# How the high level of an NMOS pass transistor responds to bias, supply and wiring

**Student:** An NMOS switch has its gate and its input at $V_{DD}$ = 2.5 V and its substrate at −1 V. How high does the output rise? And how does that level move if I change the substrate bias, the supply, the device parameters or the number of switches?

**Lecturer:** Fix the model first. Potentials are measured from ground. The output is a capacitor that starts at zero and exchanges charge through the switches alone. Of the two channel terminals, the one at the lower potential is the source. Current flows from the higher terminal to the lower while the gate-source voltage exceeds the threshold, and is zero otherwise.

Write the substrate potential as $-b$, with $b\ge 0$, so that a source at potential $V$ has the source-body voltage $V+b$. Let $\psi=2\phi_F$ be twice the bulk Fermi potential. The body-effect law for a long, uniformly doped channel is then

$$V_T(V)=V_{T0}+\gamma\left(\sqrt{V+b+\psi}-\sqrt{\psi}\right).$$

Here $V_{T0}$ is the threshold at zero source-body voltage and $\gamma$ is the body coefficient. We treat $V_{T0}$, $\gamma$ and $\psi$ as independent positive parameters, with the assumed values $V_{T0}$ = 0.5 V, $\gamma$ = 0.4 $\mathrm{V}^{1/2}$ and $\psi$ = 0.8 V. All numbers below belong to this model.

## The starting level

**Student:** Why can't I subtract $V_{T0}$ from the supply and be done?

**Lecturer:** Because the output is the source, so the threshold rises as the output charges. With the gate at $V_G$, the overdrive is

$$f(V)=V_G-V-V_T(V).$$

It falls strictly and without bound as $V$ rises. We require $f(0)>0$, so that the switch starts on. Then $f$ has a single zero $V_H$, which lies below $V_G$ because the threshold is positive. If the input is at or above $V_H$, the output tends to $V_H$. For $V_G=V_{DD}$ this high level obeys

$$V_H=V_{DD}-V_{T0}-\gamma\left(\sqrt{V_H+b+\psi}-\sqrt{\psi}\right).$$

**Student:** The unknown is on both sides. If I clear the root, won't I get two answers?

**Lecturer:** Put $u=\sqrt{V_H+b+\psi}$. For any gate potential, $f(V_H)=0$ becomes

$$u^2+\gamma u=K,\qquad K=V_G-V_{T0}+b+\psi+\gamma\sqrt{\psi}.$$

The condition $f(0)>0$ says that $K>b+\psi+\gamma\sqrt{b+\psi}$, so $K$ is positive. The product of the two roots is $-K$, so one of them is negative and cannot be the square root $u$. The other gives

$$u=\sqrt{K+\frac{\gamma^2}{4}}-\frac{\gamma}{2},\qquad V_H=u^2-b-\psi. \tag{1}$$

Our switch passes $V_H$ = 1.618 V. It loses a threshold of 0.882 V, where your subtraction allowed for 0.5 V.

## Predictions by reasoning

**Student:** Must I solve the quadratic again just to learn which way the level moves?

**Lecturer:** No. Since $f$ is a falling function, a change that lowers $f$ at fixed $V$ moves its zero down. More reverse bias, a larger $V_{T0}$ and a larger $\gamma$ each raise the threshold, so each lowers the level. A higher supply raises the gate and therefore the level.

For the size, notice that when the output moves down, the threshold moves down too and returns part of the lost overdrive. When the output moves up, the threshold takes back part of the gain. The level therefore shifts by less than the change imposed on the overdrive at the old level.

**Student:** Try that on the bias. With the source grounded, our substrate bias raises the threshold by 0.179 V. Shouldn't the high level lose that much?

**Lecturer:** It loses less, for two reasons. Without bias the level is 1.722 V, and at that source potential the square root is flatter than at zero. There the same bias raises the threshold by 0.115 V. Then the output retreats and recovers part of this, which leaves a loss of 0.104 V.

## Predictions by calculation

**Student:** How much is "part"? I want a factor.

**Lecturer:** Define the slope of the threshold at the high level, and with it a factor $n$:

$$\eta=\frac{\gamma}{2u},\qquad n=1+\eta.$$

Then $\partial f/\partial V=-n$ at $V_H$. Setting the total differential of $f$ to zero, with $\psi$ fixed, gives

$$dV_H=\frac{dV_G-dV_{T0}-\eta\,db-\left(u-\sqrt{\psi}\right)d\gamma}{n}. \tag{2}$$

The numerator is the imposed change of overdrive, and $1/n$ is your factor. Here $\eta$ = 0.108. The level gains 0.902 V per volt of supply, loses the same amount per volt of $V_{T0}$, and loses 0.0976 V per volt of reverse bias.

**Student:** The supply and bias coefficients add up to one. Is that an accident of the numbers?

**Lecturer:** Raise both gate and substrate by $\delta$. The overdrive depends on potential differences, so its zero must rise by $\delta$. In (2) this means $dV_G=\delta$ and $db=-\delta$, and indeed $(1+\eta)\delta/n=\delta$.

Now make finite changes, one at a time, each from the starting point. The linear estimate comes from (2), and the full shift from solving (1) again.

| Change | Predicted direction | Linear estimate (V) | Full shift (V) | New $V_H$ (V) |
|---|---|---|---|---|
| Substrate bias removed | up | 0.0976 | 0.1042 | 1.722 |
| Substrate bias doubled | down | -0.0976 | -0.0924 | 1.526 |
| $V_{DD}$ raised by 0.5 V | up | 0.4512 | 0.4526 | 2.071 |
| $V_{T0}$ raised by 0.2 V | down | -0.1805 | -0.1802 | 1.438 |
| $\gamma$ raised by 0.2 $\mathrm{V}^{1/2}$ | down | -0.1723 | -0.1640 | 1.454 |

**Student:** Removing the bias gains more than doubling it loses. Why aren't equal steps symmetric?

**Lecturer:** Because the response is curved. The quadratic gives $du/dK=1/(2u+\gamma)$, and hence

$$\frac{d^2(u^2)}{dK^2}=\frac{2\gamma}{(2u+\gamma)^3}>0.$$

Each of $b$, $V_G$ and $V_{T0}$ enters $K$ linearly, and $V_H$ differs from $u^2$ by the linear term $b+\psi$. So $V_H$ is convex in each of them and lies above its tangent. In the first four rows the linear estimate must therefore understate a gain and overstate a loss.

How does the level fall over a wider range of reverse bias? The plot shows $V_H$ against $b$ at $V_{DD}$ = 2.5 V, with $V_{T0}$, $\gamma$ and $\psi$ at their assumed values: the full result (1) stays below $V_{DD}-V_{T0}$, flattens as the bias grows, and lies above its tangent (2) on both sides of $b$ = 1 V. It also falls more slowly than the lowest curve, which follows your suggestion and subtracts from the unbiased level the whole threshold shift of a grounded source.

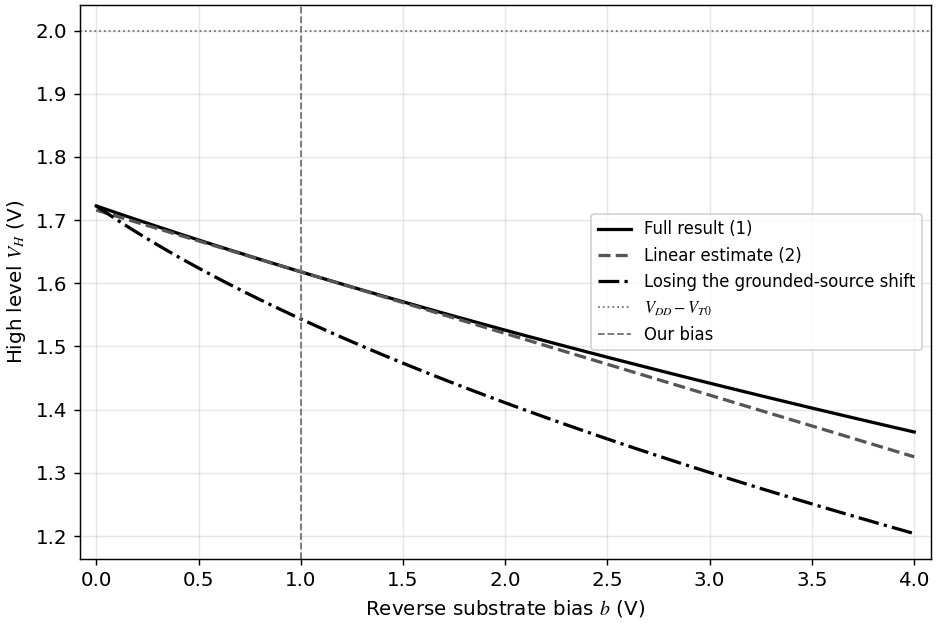

## Changing the wiring

**Student:** Now add an identical switch in series, with its gate at $V_{DD}$. Doesn't it subtract the same threshold again and leave 0.736 V?

**Lecturer:** At that output potential its overdrive is still 0.984 V, so charge keeps flowing from the higher node. The overdrive contains the gate and source potentials, and the drain does not appear in it. A switch whose input is held at $V_{\mathrm{in}}\ge 0$ charges its output until the two are equal or the overdrive vanishes:

$$V_{\mathrm{out}}=\min\left(V_{\mathrm{in}},V_H\right).$$

Take a chain of any length, with common gate and substrate potentials and every node a capacitor starting at zero. No node can rise past $V_H$, because a node that receives charge is the source of the switch that feeds it, and that switch turns off at $V_H$. At rest the last node draws no current, so by charge conservation no switch carries any. The first node must then sit at $V_H$, since below it the first switch would conduct. The same argument fixes the second node, and each one after it. The further switches change the final level by zero: it stays at 1.618 V.

**Student:** And if the degraded level drives the gate of the second switch, whose input is at $V_{DD}$?

**Lecturer:** Then you have lowered $V_G$ by 0.882 V, and the level responds. Equation (2) predicts an output of 0.823 V. Equation (1), with $V_G$ = 1.618 V, gives 0.828 V, above the tangent as convexity requires. This second threshold loss, 0.791 V, is smaller than the first because the source is lower.

**Student:** Could I run that backwards, and raise the gate alone until the full supply gets through?

**Lecturer:** Yes. The output tends to $V_{DD}$ when $f(V_{DD})\ge 0$, that is, when

$$V_G\ge V_{DD}+V_{T0}+\gamma\left(\sqrt{V_{DD}+b+\psi}-\sqrt{\psi}\right).$$

The gate needs at least 3.472 V with our substrate bias, and at least 3.369 V with the substrate grounded.